# One spare cell or wider gates

*Panel (a), between the solid curves, left of their crossing.* Several bad cells per chip are common here. A spare repairs only one; 10 % more gate width $W$ makes every cell less likely to fail, and gives the higher yield.

*Panel (a), straight down from the crossing to the dashed curve.* Take $-\ln Y$ there: the unaided design expects about one bad cell. To the right, the spare beats the 10 % widening.

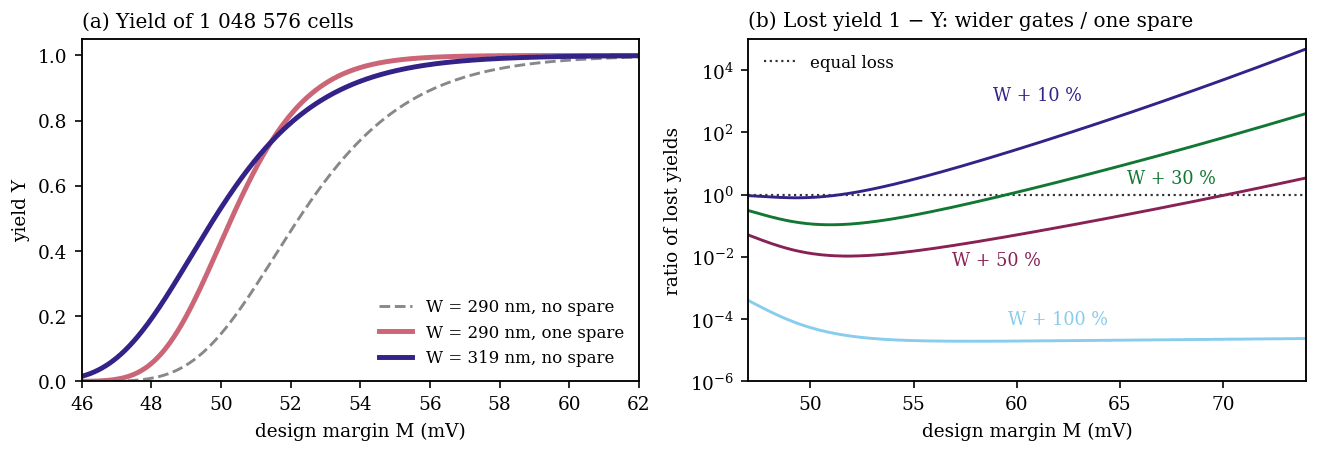

*Panel (b), the dotted line between its green and dark red crossings.* In this range of margins the ranking is +50 % width, then the spare, then +30 %. Past the dark red crossing, the spare leads all three smaller widenings.

*Panel (b), right half of the light blue curve.* Why so level? The analytic model assumes independent cells with Gaussian mismatch of spread $\sigma$. With $k=M/\sigma$ at the original width, failures scale as $N e^{-k^2/2}$. Doubling $W$ cuts $\sigma$ by about $\sqrt2$, giving $N e^{-k^2}$. The spare fails only when two cells do, giving $N^2 e^{-k^2}$. The exponentials cancel; the number of cells $N$ does not. With prefactors, the ratio tends to $2\sqrt{\pi}\,k/N$. For $\sigma=10.8$ mV and $M=70$ mV that is $2.2\times10^{-5}$: check it against the curve.

The run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
